\section*{Why does an alternating spin-1 / spin-1/2 antiferromagnetic chain have total spin $|S_A-S_B|$ in its ground state?}

I am looking at a model of a bimetallic chain: nickel sites carrying spin 1 alternate with copper sites carrying spin 1/2, and neighbours are coupled by an antiferromagnetic Heisenberg exchange. If I draw all nickel spins up and all copper spins down, the picture has $S^z=S_A-S_B$, where $S_A$ and $S_B$ are the summed spin lengths of the two sublattices. But this drawing is not an eigenstate, because the transverse part of the exchange flips pairs of neighbours.

How does one prove that the ground state nevertheless has total spin $|S_A-S_B|$? Can one also say how the lowest levels of the other total spins are ordered, and what signs the amplitudes of the ground state have, without diagonalising anything?

\section*{Answer}

The proof has three parts. A rotation of one sublattice makes all off-diagonal matrix elements non-positive. This forces the lowest state of each $S^z$ sector to be unique, with amplitudes of known sign. A comparison with a solvable model that has the same signs then fixes its total spin.

\subsection*{Premises and conventions}

Take a finite set of sites divided into two non-empty sublattices $A$ and $B$. Site $i$ carries a spin $s_i\ge 1/2$. Spin operators are dimensionless, and the Hamiltonian is
\begin{equation}
H=\sum_{i\in A}\sum_{j\in B}J_{ij}\,\mathbf S_i\cdot\mathbf S_j ,\qquad J_{ij}\ge 0 ,
\label{H}
\end{equation}
so a positive $J_{ij}$ is antiferromagnetic and each pair is counted once. Call $(i,j)$ a bond if $J_{ij}>0$, and assume that the bonds connect all sites. There is no anisotropy and no applied field.

The basis states $|m\rangle=|m_1,m_2,\dots\rangle$ are eigenstates of every $S_i^z$, with the phase convention
\begin{equation}
S_i^{\pm}|m_i\rangle=\sqrt{s_i(s_i+1)-m_i(m_i\pm1)}\;|m_i\pm1\rangle .
\label{ladder}
\end{equation}
Define
\begin{equation}
S_A=\sum_{i\in A}s_i,\qquad S_B=\sum_{j\in B}s_j,\qquad D=|S_A-S_B| .
\end{equation}
Let $\mathbf S$ be the total spin operator, with $\mathbf S^2=S(S+1)$, and let $E(S)$ be the lowest energy among states of total spin $S$. Since $H$ is a sum of scalar products, it commutes with all components of $\mathbf S$. It can therefore be treated separately in each sector of fixed $M=\sum_i m_i$. Let $e(M)$ be the lowest energy in sector $M$.

\subsection*{Step 1: rotate one sublattice}

Rotate the spins of $B$ by $\pi$ about the $z$ axis:
\begin{equation}
U=\exp\Big(i\pi\sum_{j\in B}S_j^z\Big),\qquad U S_j^{\pm}U^\dagger=e^{\pm i\pi}S_j^{\pm}=-S_j^{\pm}\quad(j\in B).
\end{equation}
The operators $S_j^z$ and all operators on $A$ are unchanged. Every term of $H$ contains one site of $B$, so
\begin{equation}
\tilde H=UHU^\dagger=\sum_{i\in A,\,j\in B}J_{ij}\Big[S_i^zS_j^z-\tfrac12\big(S_i^+S_j^-+S_i^-S_j^+\big)\Big].
\label{Htilde}
\end{equation}
For $m'\neq m$, the element $\tilde H_{m'm}$ vanishes unless $m'$ arises from $m$ by moving one unit of $S^z$ across a bond. In that case the two changed sites identify the bond, and by \eqref{ladder} the element is $-J_{ij}/2$ times two positive square roots. Hence $\tilde H$ is real and symmetric, and
\begin{equation}
\tilde H_{m'm}\le 0\qquad (m'\ne m).
\label{sign}
\end{equation}

\subsection*{Step 2: the moves connect each sector}

Write $n_i=s_i+m_i$, an integer from $0$ to $2s_i$. An allowed move takes one unit from a site with $n_i>0$ to a bonded site with $n_j<2s_j$.

\textbf{Claim.} If $n_a>0$ and $n_b<2s_b$ for two different sites, a sequence of allowed moves transfers one unit from $a$ to $b$ and leaves all other $n_i$ as they were.

Choose a path of bonds from $a$ to $b$ without repeated sites, and use induction on its length. For length one, the transfer is itself an allowed move. For a longer path, let $p$ be the site after $a$.
\begin{itemize}
\item If $n_p<2s_p$, move a unit from $a$ to $p$. Now $n_p>0$, so the induction hypothesis transfers a unit from $p$ to $b$.
\item If $n_p=2s_p$, then $n_p>0$, so first transfer a unit from $p$ to $b$. Site $p$ now has room, and a unit moves from $a$ to $p$.
\end{itemize}
In both cases $n_p$ returns to its initial value, which proves the claim.

Now take two different configurations $n$ and $n'$ in the same sector. Their sums agree, so there are sites $a$ and $b$ with $n_a>n'_a$ and $n_b<n'_b$. Transferring a unit from $a$ to $b$ lowers $\sum_i|n_i-n'_i|$ by 2. Repetition turns $n$ into $n'$, so any two configurations of a sector are linked by non-zero elements of $\tilde H$.

\subsection*{Step 3: one lowest state per sector, with positive amplitudes}

This is the Perron--Frobenius argument. Let $\varphi$ be a real normalised eigenvector of $\tilde H$ with the lowest eigenvalue $e(M)$ of the sector. Replace each amplitude by its modulus. By \eqref{sign},
\begin{equation}
\sum_{m,m'}|\varphi_{m'}|\,\tilde H_{m'm}\,|\varphi_m|\;\le\;\sum_{m,m'}\varphi_{m'}\,\tilde H_{m'm}\,\varphi_m=e(M).
\end{equation}
The variational principle forbids a value below $e(M)$, so $|\varphi|$ is also an eigenvector with eigenvalue $e(M)$.

Suppose $\varphi_m=0$ for some $m$. Component $m$ of the eigenvalue equation for $|\varphi|$ then reads
\begin{equation}
\sum_{m'\neq m}\tilde H_{mm'}\,|\varphi_{m'}|=0 .
\end{equation}
No term is positive, so each term vanishes, and $\varphi_{m'}=0$ for every $m'$ linked to $m$. By Step 2 the zero spreads over the whole sector, which contradicts normalisation. Every real lowest eigenvector therefore has no zero component.

If there were two linearly independent ones, $\varphi$ and $\chi$, the combination $\varphi-(\varphi_m/\chi_m)\chi$ would be a non-zero lowest eigenvector with a vanishing component $m$, which has just been excluded. So the lowest state in each sector is unique. Since $|\varphi|$ is a lowest eigenvector too, it is proportional to $\varphi$, and we may choose
\begin{equation}
\varphi_m>0\quad\text{for all } m \text{ in the sector}.
\label{pos}
\end{equation}

\subsection*{Step 4: the Marshall sign rule}

The lowest state of $H$ itself is $|\psi\rangle=U^\dagger|\varphi\rangle$, with amplitudes $e^{-i\pi\sum_{j\in B}m_j}\varphi_m$. Removing the constant phase $e^{-i\pi S_B}$ gives
\begin{equation}
\psi_m=(-1)^{\sum_{j\in B}(s_j-m_j)}\,\varphi_m,\qquad \varphi_m>0 .
\label{marshall}
\end{equation}
For spin-1/2 copper sites as sublattice $B$, the sign is $+$ or $-$ according to whether the number of copper spins pointing down is even or odd.

\subsection*{Step 5: the lowest state has a definite total spin}

The operator $\mathbf S^2$ commutes with $H$ and with $S^z$. Thus $\mathbf S^2|\psi\rangle$ lies in the same sector and has the same energy $e(M)$. By uniqueness it is a multiple of $|\psi\rangle$, so $|\psi\rangle$ has a definite $S$. It remains to find which one.

\subsection*{Step 6: a solvable reference model}

Couple every site of $A$ to every site of $B$ with the same strength $J_0>0$:
\begin{equation}
H_0=J_0\,\mathbf S_A\cdot\mathbf S_B,\qquad \mathbf S_A=\sum_{i\in A}\mathbf S_i,\quad \mathbf S_B=\sum_{j\in B}\mathbf S_j .
\end{equation}
This model satisfies all the premises, so Steps 1 to 5 apply to it. Let $a\le S_A$ and $b\le S_B$ be the quantum numbers of $\mathbf S_A^2$ and $\mathbf S_B^2$. Squaring $\mathbf S=\mathbf S_A+\mathbf S_B$ gives the energies
\begin{equation}
E_0=\frac{J_0}{2}\big[S(S+1)-a(a+1)-b(b+1)\big],\qquad |a-b|\le S\le a+b .
\label{E0}
\end{equation}
States in sector $M$ also obey $S\ge|M|$.

\textbf{Case $|M|\ge D$.} The first term in the bracket is smallest at $S=|M|$, and the two subtracted terms are largest at $a=S_A$, $b=S_B$. These values are compatible, since $D\le|M|\le S_A+S_B$. The lowest state therefore has $S=|M|$.

\textbf{Case $|M|<D$.} Let $p$ be the smaller and $q$ the larger of $a$ and $b$. Since $S\ge q-p$,
\begin{align}
S(S+1)-a(a+1)-b(b+1)&\ge (q-p)(q-p+1)-q(q+1)-p(p+1)\nonumber\\
&=-2p(q+1).
\label{bound}
\end{align}
Here $p\le\min(S_A,S_B)$ and $q\le\max(S_A,S_B)$, so the bracket is at least $-2\min(S_A,S_B)\,[\max(S_A,S_B)+1]$. The choice $a=S_A$, $b=S_B$, $S=D$ reaches this bound, and it is present in the sector because $D>|M|$. By Step 3 the lowest state is unique, so its spin is $D$.

Together,
\begin{equation}
S_{\text{lowest}}(M)=\max(|M|,D)
\label{Smax}
\end{equation}
for the reference model.

\subsection*{Step 7: transfer the spin to the actual model}

Let $\varphi$ and $\varphi^{(0)}$ be the positive vectors \eqref{pos} of $H$ and $H_0$ in the same sector. Both models use the same $U$, so
\begin{equation}
\langle\psi^{(0)}|\psi\rangle=\sum_m\varphi^{(0)}_m\varphi_m>0 .
\end{equation}
Eigenvectors of the Hermitian operator $\mathbf S^2$ with different eigenvalues are orthogonal. These two are not orthogonal, so they have the same total spin, and \eqref{Smax} holds for $H$ as well.

\subsection*{Step 8: the Lieb--Mattis ordering}

Let $D\le S<S_A+S_B$, in integer steps from $D$. The lowest state in sector $M=S$ has spin $S$, so $e(S)=E(S)$. Each multiplet of spin $S+1$ also has a member with $M=S$, at the same energy as the rest of the multiplet. That member is not the unique lowest state, because its spin differs. Hence
\begin{equation}
E(S+1)>E(S)\qquad\text{for } S\ge D .
\label{LM}
\end{equation}

Now let $S<D$, and suppose that states of spin $S$ exist. Each such multiplet has a member with $M=S$, but the unique lowest state of that sector has spin $D$. Hence
\begin{equation}
E(S)>E(D)\qquad\text{for } S<D .
\label{below}
\end{equation}
The argument does not order the levels below $D$ among themselves.

By \eqref{LM} and \eqref{below}, the ground state has
\begin{equation}
S=D=|S_A-S_B| .
\end{equation}
Sectors with $|M|\le D$ contain one ground state each, and sectors with $|M|>D$ contain none. The ground level is thus a single multiplet of $2D+1$ states.

\subsection*{The alternating chain}

For $N$ nickel--copper cells in an open chain, or in a ring with $N\ge2$, every bond joins a nickel site ($A$) to a copper site ($B$). Then $S_A=N$, $S_B=N/2$, and the ground state has $S=N/2$ with degeneracy $N+1$.

\subsection*{Numerical illustration: four sites}

Take the open segment Ni--Cu--Ni--Cu, numbered 1 to 4, with an assumed exchange $J=5$ meV on each bond:
\begin{equation}
H=J\,(\mathbf S_1\cdot\mathbf S_2+\mathbf S_2\cdot\mathbf S_3+\mathbf S_3\cdot\mathbf S_4).
\end{equation}
Here $S_A=2$, $S_B=1$ and $D=1$. The theorem requires $E(1)<E(2)<E(3)$ and $E(1)<E(0)$. It also requires $e(0)=e(1)=E(1)$, $e(2)=E(2)$ and $e(3)=E(3)$.

To isolate one total spin, take the lowest eigenvalue of
\begin{equation}
H+2J\,\big[\mathbf S^2-S(S+1)\big]^2 .
\end{equation}
The added term vanishes for the wanted spin. For any other spin it is at least $8J$, since the values $0,2,6,12$ of $\mathbf S^2$ differ by at least 2. A single bond has eigenvalues $-J$ and $J/2$, so $H$ lies between $-3J$ and $3J/2$. The unwanted states therefore lie at or above $5J$, clear of the wanted ones. In the same way, adding $8J(S^z-M)^2$ isolates a sector $M$. Numerical diagonalisation gives
\begin{equation}
\begin{array}{c|c|c|c}
S & E(S)/J & E(S)\ \text{(meV)} & e(M{=}S)/J\\ \hline
0 & -1.781 & -8.904 & -2.430\\
1 & -2.430 & -12.15 & -2.430\\
2 & -1.118 & -5.590 & -1.118\\
3 & 1.500 & 7.500 & 1.500
\end{array}
\end{equation}
The triplet is lowest, and the levels rise from $S=1$ to $S=3$. The $M=0$ sector has the triplet energy as its minimum, not the singlet energy, as \eqref{Smax} demands.

The sign rule can be read off in the sector $M=1$, which has eight configurations. With the order $|m_1,m_2,m_3,m_4\rangle$, the amplitude of $|1,-\tfrac12,0,\tfrac12\rangle$ (one copper spin down) divided by that of $|1,-\tfrac12,1,-\tfrac12\rangle$ (two down) is $-0.608$, which is negative as \eqref{marshall} requires. The other six amplitudes also have the signs given by \eqref{marshall}.

For this model segment, the lowest quintet lies $6.56$ meV above the triplet ground level, and the lowest singlet lies $3.24$ meV above it.

The lowest triplet lies below the lowest singlet for every antiferromagnetic middle bond shown, and the two levels cross where that bond vanishes. Plotted are $E(0)/J$ and $E(1)/J$ of the four-site segment against the middle coupling $J_{23}$, with both outer bonds held at $J$. For $J_{23}<0$ the premise $J_{ij}\ge 0$ fails, and the singlet lies lower.

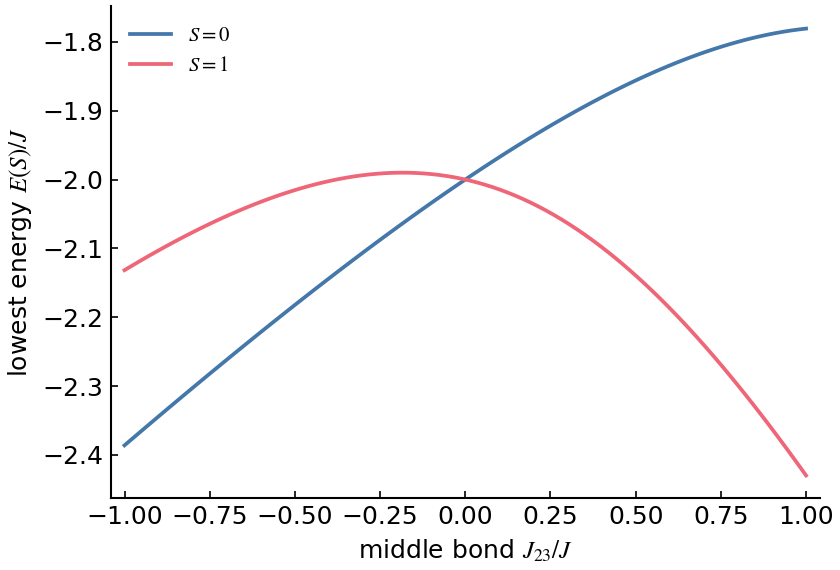

